On the zero of P. A flat film of thickness h has the free energy γᵢ + γ + P(h) per unit area. Here γᵢ belongs to the interface with the substrate, γ to the free surface of a thick film, and the wetting potential P tends to zero at large h. Let P have its lowest minimum P₀ = P(h₀) at h₀ > 0, with P″(h₀) > 0. The film is isotropic, unstrained, incompressible and nonvolatile. The substrate is flat, rigid and insoluble, the temperature is uniform, and gravity is left out. This model stands here for liquid Bi on a Bi wetting layer on Cu(111).

On "coexisting". Let p be the chemical potential, measured from the bulk liquid and divided by the volume per atom. Where a round island is thick enough for P to vanish, p is the Laplace pressure, so the surface is a spherical cap of curvature radius R = 2γ/p. In the flat layer p = P′(h). The layer beside the island therefore has the thickness h₁ = h₀ + p/P″(h₀) to first order in p, and P(h₁) − P₀ is of second order. As R → ∞, h₁ tends to h₀.

On the angle. Measure the cap's height H and base radius a at the top of the layer. Its contact angle obeys tan(θ/2) = H/a. A large cap replaces an area πa² of energy density γ + P₀ by an area π(a² + H²) of energy density γ, at the cost

E = π(γH² − P₀a²).

At fixed volume V = πH(3a² + H²)/6,

dE/dH = (π/H)[2γH² + P₀(a² + H²)].

Since 2H²/(a² + H²) = 1 − cos θ, the derivative vanishes at

cos θ = 1 + P₀/γ.  (1)

On the two bounds. For P₀ ≥ 0 the derivative is positive and the cap spreads. For P₀ ≤ −2γ it is negative until the cap closes into a sphere. An angle between 0 and π thus requires −2γ < P₀ < 0. The bare substrate, of energy γₛ, fixes P(0) = γₛ − γᵢ − γ, which is absent from (1). If P(0) > 0 > P₀, the film covers the substrate and gathers further material into islands: Stranski–Krastanov growth without strain.

On the edge. Count P per unit substrate area, and assume that P is integrable at large h, that P₀ > −γ, and that 0 < P(h) − P₀ < γ for h > h₀. For a profile h(r) with slope dh/dr = −tan φ, making ∫[γ√(1 + (dh/dr)²) + P − ph] 2πr dr stationary gives

γ d(cos φ)/dh + γ(sin φ)/r + P′(h) = p.  (2)

At the straight edge of an infinite island, 1/r and p vanish. Integration from the layer, where φ = 0, gives

cos φ = 1 − [P(h) − P₀]/γ.  (3)

The premises keep φ below π/2, so the profile is single-valued. At large h, φ tends to the θ of (1): the contact angle is the slope reached beyond the range of P.

On "large". Integrate (2) from h₁ to a height where P has died away. Do the same, without P′, for the extrapolated cap (φ*, r*), which meets the level h₁ at the angle θₐ. The two profiles coincide at the upper limit, and subtraction leaves

γ cos θₐ = γ + P(h₁) − γ∫[(sin φ)/r − (sin φ*)/r*] dh.

To first order in 1/a, put r = r* = a, φ* = θ and P(h₁) = P₀, and take φ from (3). Then

cos θₐ = cos θ − τ/(γa), with τ = γ∫(sin φ − sin θ) dh,

where the integral runs from h₀ to ∞ and defines the line tension τ. Expanding H = a tan(θₐ/2) to the same order gives a straight line:

H = ta + b, with t = tan(θ/2) and b = τ/[γ sin θ (1 + cos θ)].  (4)

On the range of P. For h ≥ h₀ assume the model potential

P = W(y² − 1), y = 1 − exp[−(h − h₀)/ℓ],

with unknown depth W = −P₀ and range ℓ. Equation (3) becomes sin(φ/2) = y sin(θ/2), and dh = ℓ dy/(1 − y). Hence τ = −γℓg, where

g = ∫₀¹ (sin θ − sin φ) dy/(1 − y)
 = (θ/2) cos θ + (3/2) sin θ − 2 sin(θ/2) − 2 sin θ ln[cos(θ/2)/cos(θ/4)].

Because φ < θ < π/2, g is positive and b negative. The inversion reads

W = 2γt²/(1 + t²), ℓ = −kb, with k = sin θ (1 + cos θ)/g.  (5)

On the data. The following cap dimensions of six Bi drops are made for the exercise. Each drop is taken to coexist with the layer beside it and to obey (4). The unknowns are θ, W and ℓ.

a = 60.4 nm, H = 18.20 nm
a = 95.2 nm, H = 28.71 nm
a = 140.6 nm, H = 42.74 nm
a = 189.8 nm, H = 57.65 nm
a = 245.0 nm, H = 74.54 nm
a = 310.2 nm, H = 94.58 nm

The independent standard errors are σ(a) = 0.2 nm and σ(H) = 0.05 nm. All drops share a height scale uncertain by 2 % and a base plane uncertain by 0.1 nm.

On what shapes can fix. Multiplying γ, P and p by one factor leaves (2) unchanged, so shapes determine P/γ and an energy scale has to be supplied. We assume γ = 0.4 J/m² with an uncertainty of 5 %. Shifting P along h leaves a and H unchanged, so h₀ remains undetermined.

On the fit. With ⟨ ⟩ for the mean over the drops and S = Σ(a − ⟨a⟩)², least squares gives

t = Σ(a − ⟨a⟩)H/S = 0.3058, b = ⟨H⟩ − t⟨a⟩ = −0.325 nm.

Thus θ = 34.00°, P₀/γ = −0.171, g = 0.538 and k = 1.90. The premise P₀ > −γ is met. Inserting the smallest drop's own angle, 33.54°, into (1) would underestimate W by 2.6 %.

On the scatter. Errors are carried to first order. An error δa acts as a height error −t δa, so each point has the variance σ² = σ(H)² + t²σ(a)², with σ = 0.079 nm. The residuals give χ² = 3.7 for 4 degrees of freedom. The slope has the variance σ²/S, and the line's height at ⟨a⟩ has σ²/6. They are uncorrelated because Σ(a − ⟨a⟩) = 0. Differentiating θ = 2 arctan t and (5) gives

δθ = (1 + cos θ) δt,
δW/W = δγ/γ + (1 + cos θ) δt/t,
δℓ = −k δb + m δt,

where m = −b dk/dt = −0.19 nm. Since b is the height at ⟨a⟩ minus t⟨a⟩,

σ(ℓ)² = σ²[k²/6 + (k⟨a⟩ + m)²/S].

The scatter contributes 0.039° to θ, 0.23 % to W and 0.14 nm to ℓ.

The apparent angle θₐ = 2 arctan(H/a) is plotted against the base radius for the six drops, for the fitted line (4), and for that line shifted in height by ±σ. Because b is negative, the fitted angle lies below θ = 34.00° and approaches it as the drops grow. This deficit, which carries the information on ℓ, falls as 1/a, and so does the width of the error band.

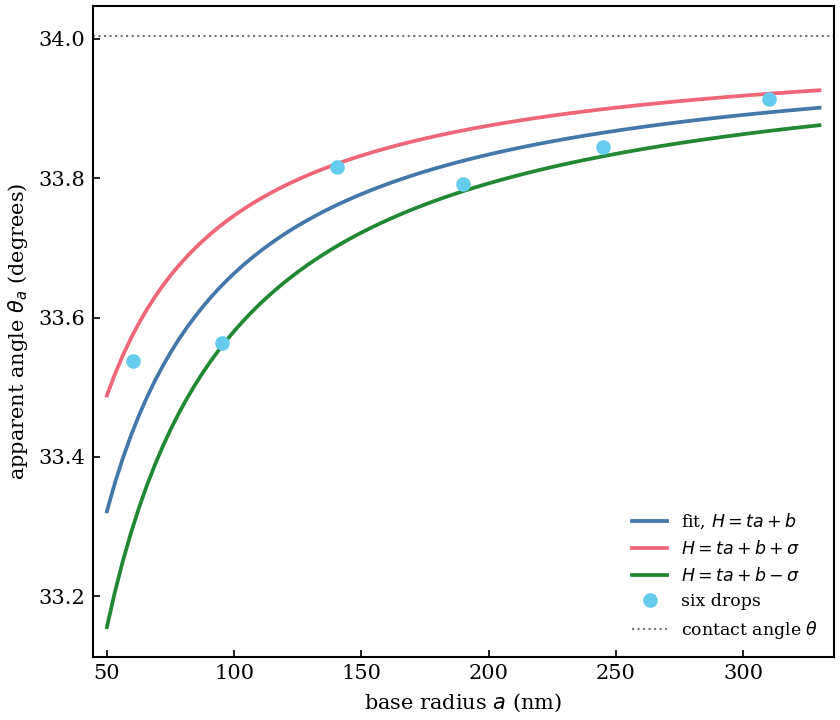

On the height scale. A relative error ε multiplies both t and b by 1 + ε. Then δθ = ε sin θ = 0.64°, δW/W = ε(1 + cos θ) = 3.7 % and δℓ = ε(ℓ + mt) = 0.011 nm. The points stay on a straight line, so the residuals do not reveal this error.

On the base plane. Lowering the plane by Δ adds Δ to H and Δ cot θ to a. The slope, and with it θ and W, is unchanged, while b gains Δ/(1 + cos θ). Consequently τ gains γΔ sin θ, so a line tension is defined together with its plane. Here τ = −1.3 × 10⁻¹⁰ J/m, and the plane's uncertainty amounts to 2.2 × 10⁻¹¹ J/m. The inferred range changes by −Δ(sin θ)/g, of magnitude 0.10 nm.

On the result. Adding the independent contributions in quadrature gives, for the model,

θ = 34.0° ± 0.6°,
P(h₀) = −W = -0.068 ± 0.004 J/m²,
ℓ = 0.62 ± 0.17 nm.

The largest error in θ comes from the height scale, in W from the assumed γ, and in ℓ from the scatter. The depth follows from the slope through (1) whatever the form of P. The range follows from the intercept and rests on the assumed exponential form.